# Does the reset noise of a CCD sense node depend on the resistance of the reset switch?

## Question

I am working out the noise budget for the output of a scientific CCD. The sense node has a total capacitance of 50 fF and sits at 170 K. Before each pixel, a reset transistor connects the node to a fixed reset supply for 1 µs and then turns off, leaving the node floating.

I don't know the on-resistance of the transistor, so I assume two cases: 10⁴ Ω and 10⁶ Ω. I also assume that the charge on the node at the start of a reset, which includes the previous pixel's packet, scatters by 20000 electrons rms from one reset to the next.

The Johnson noise voltage of a resistor has a spectral density $4k_BTR$, so I expected the larger resistance to be noisier. On top of that, the resistance climbs towards infinity while the transistor turns off, which looks even worse.

1. How many electrons rms of reset noise do I get in each case, and how many microvolts?
2. Does the turn-off add noise?
3. How long must the reset last if the old charge may raise the rms noise by at most 1 %?
4. What remains if I subtract a reference sample taken after the same reset? And what if the reference comes from the previous reset?

## Answer

Both switches give **67.6 electrons rms**, or 217 µV rms on the node. The resistance sets how quickly the node reaches this noise level. It does not set the level itself.

### Premises and conventions

I treat the reset as a hard reset: the switch is an ohmic resistor $R(t)$ that conducts in both directions, and its value doesn't depend on the node's random charge. The switch is at temperature $T$, the reset supply has no noise of its own, and $C$ is constant. Once the switch is off, no charge leaks to or from the node.

Spectral densities are one-sided, meaning that they are integrated over positive frequencies. The Johnson noise is classical and white. As a current source in parallel with $R$ it has density $4k_BT/R$, which corresponds to the correlation

$$\langle i_n(t)\,i_n(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t').$$

### The equation for the charge variance

Let $Q$ be the charge on the node, and let $Q_0$ be the charge at which the node is at the supply potential. The current into the node is

$$\frac{dQ}{dt}=-\frac{Q-Q_0}{RC}+i_n .$$

Averaging over many resets removes $i_n$, because its mean is zero. Subtracting the averaged equation from the original one removes $Q_0$ as well. The random part $x=Q-\langle Q\rangle$ therefore obeys

$$\frac{dx}{dt}=-\frac{x}{RC}+i_n .$$

This also deals with the gate clock coupling onto the node. A repeatable gate step changes $Q_0$ and hence the mean, but it has dropped out of the equation for $x$.

Over a short time $dt$, the charge $x$ shrinks by the factor $1-dt/(RC)$ and receives a random charge $w$. From the correlation above, $\langle w^2\rangle=(2k_BT/R)\,dt$. Since $w$ is independent of the earlier $x$, the cross term averages to zero. To first order in $dt$, the variance $\sigma^2=\langle x^2\rangle$ then follows

$$\frac{d\sigma^2}{dt}=-\frac{2\sigma^2}{RC}+\frac{2k_BT}{R}
=-\frac{2}{RC}\left(\sigma^2-k_BTC\right).$$

The resistance divides the whole right-hand side. It controls the rate of change, while the value at which the change stops is

$$\boxed{\sigma^2=k_BTC},\qquad \sigma_N=\frac{\sqrt{k_BTC}}{q},\qquad \sigma_V=\frac{\sigma}{C}=\sqrt{\frac{k_BT}{C}} .$$

Here $q$ is the elementary charge, $\sigma_N$ is the noise in electrons and $\sigma_V$ is the noise in volts.

### 1. The numbers

The thermal energy is $k_BT$ = 2.35 × 10⁻²¹ J. Multiplying by the capacitance gives units of $\mathrm{J\,F}=(\mathrm{C\,V})(\mathrm{C/V})=\mathrm{C^2}$, as a charge variance should have:

- Charge variance: $k_BTC$ = 1.17 × 10⁻³⁴ C².
- Rms charge: $\sqrt{k_BTC}$ = 1.08 × 10⁻¹⁷ C.
- Divided by $q$ = 1.60 × 10⁻¹⁹ C per electron: $\sigma_N$ = 67.6 electrons.
- Divided by $C$ instead: $\sigma_V$ = 217 µV.

Your argument about $4k_BTR$ leaves out the bandwidth. Put the Johnson voltage source in series with $R$ and take the output across $C$. The squared magnitude of the transfer function is $1/[1+(2\pi fRC)^2]$, so

$$\sigma_V^2=\int_0^\infty\frac{4k_BTR}{1+(2\pi fRC)^2}\,df
=4k_BTR\cdot\frac{1}{4RC}=\frac{k_BT}{C}.$$

The larger resistor has a higher noise density, but the node accepts it over a bandwidth that is smaller by the same factor:

| Switch resistance (Ω) | $RC$ (ns) | $4k_BTR$ (V²/Hz) | Noise bandwidth $1/(4RC)$ (MHz) | Rms noise (µV) |
|---:|---:|---:|---:|---:|
| 10⁴ | 0.500 | 9.39 × 10⁻¹⁷ | 500 | 217 |
| 10⁶ | 50 | 9.39 × 10⁻¹⁵ | 5 | 217 |

You can also get the result without mentioning a resistor. With the other terminals at the reference potential, moving charge $Q$ from a supply at potential $V_0$ onto the node changes the total energy to

$$E=\frac{Q^2}{2C}-QV_0=\frac{(Q-CV_0)^2}{2C}+\text{constant}.$$

In thermal equilibrium the probability is proportional to $e^{-E/k_BT}$. This is a Gaussian in $Q$ with variance $k_BTC$.

The charge can even be counted in whole electrons. Place the energy minimum at $n=0$ extra electrons and give each integer $n$ the weight $e^{-n^2q^2/(2Ck_BT)}$. Summing over $n$ gives 67.615 electrons rms, against 67.615 from the continuous formula.

### 2. Turning the switch off

The variance equation holds for a changing $R(t)$ too. Define the accumulated, dimensionless reset time

$$\theta(t)=\int_0^t\frac{dt'}{R(t')\,C}.$$

With initial variance $\sigma_0^2$, the solution is

$$\sigma^2(t)=k_BTC+\left(\sigma_0^2-k_BTC\right)e^{-2\theta(t)} .$$

If the node has reached $\sigma^2=k_BTC$ before the turn-off begins, the bracket is zero and the variance stays at $k_BTC$ for every shape of $R(t)$. As the resistance rises, the random current weakens, but so does the relaxation that removes old fluctuations. The two effects balance at each moment.

When $R$ becomes infinite, both terms vanish. The particular value of $x$ present on the node is then frozen in. It is constant until the next reset, and its rms value over many resets is 67.6 electrons. Under the premises above, the turn-off adds no noise.

### 3. How long the reset must last

This is where the resistance matters. For constant $R$, $\theta=t/(RC)$. Let $\varepsilon$ be the permitted fractional increase in rms noise, and let $a=\sigma_0^2/(k_BTC)$ be the initial variance relative to its equilibrium value. The condition is

$$1+(a-1)e^{-2t/(RC)}=(1+\varepsilon)^2,$$

which gives

$$t_{\min}=\frac{RC}{2}\ln\frac{a-1}{2\varepsilon+\varepsilon^2}.$$

Your assumed starting scatter of 20000 electrons gives $a$ = (20000 / 67.6)² = 8.75 × 10⁴. With $\varepsilon$ = 1 %, the logarithm is 15.3. The required times are:

- For 10⁴ Ω: $t_{\min}$ = 3.82 ns.
- For 10⁶ Ω: $t_{\min}$ = 382 ns.

Your pulse of 1 µs is longer than both. Even with the larger resistance, the old scatter raises the final variance by a fraction of just 3.7 × 10⁻¹³. A gradual turn-off after the pulse increases $\theta$ further, so it can only reduce this remainder.

The reset time $t$ runs along the horizontal axis of the plot, and the curves show the rms charge noise for your two switch resistances, with $C$ = 50 fF, $T$ = 170 K and a starting scatter of 20000 electrons held fixed. Both curves fall to the same level of 67.6 electrons. The larger resistance only delays the fall, in proportion to $R$.

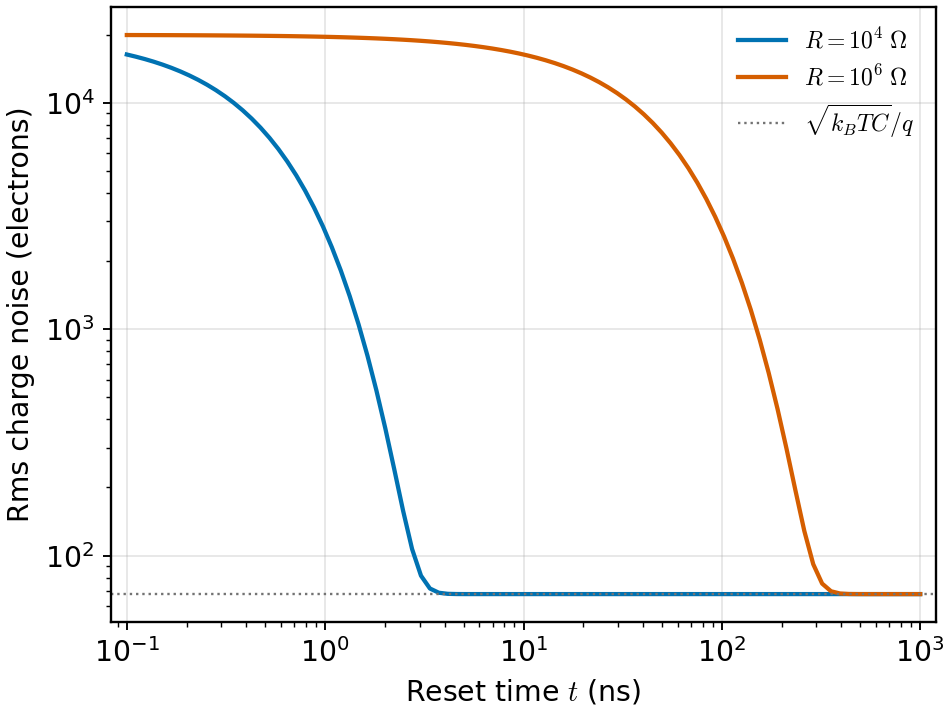

### 4. Subtracting a reference sample

**Reference from the same reset.** Sample the floating node, transfer the signal charge $Q_s$, and sample again. The charge samples contain $x$ and $x+Q_s$, apart from a common mean. Their difference is

$$(x+Q_s)-x=Q_s .$$

The frozen reset charge cancels completely, because it is the same charge in both samples. Noise added by the amplifier is a separate contribution and is not included here.

**Reference from the previous reset.** Call the two frozen charges $x_1$ and $x_2$, and suppose that no packet arrives between the reference sample and the second reset. That reset keeps a fraction $\rho=e^{-\theta}$ of the old fluctuation and adds an independent random charge $w$:

$$x_2=\rho x_1+w,\qquad \langle w^2\rangle=k_BTC\,(1-\rho^2).$$

The second expression follows from the solution in part 2 with $\sigma_0=0$. With $\langle x_1^2\rangle=k_BTC$, the difference has variance

$$\langle(x_2-x_1)^2\rangle=(1-\rho)^2k_BTC+(1-\rho^2)k_BTC
=2k_BTC\,(1-\rho).$$

For the larger resistance and your pulse length, $\rho$ = 2.1 × 10⁻⁹. The smaller resistance makes $\rho$ smaller still. To the digits shown, the difference therefore carries $\sqrt2\,\sigma_N$ = 95.6 electrons rms in both cases. A reference from the wrong reset leaves you with more reset noise than the 67.6 electrons in a single sample, whereas a reference from the same reset removes it.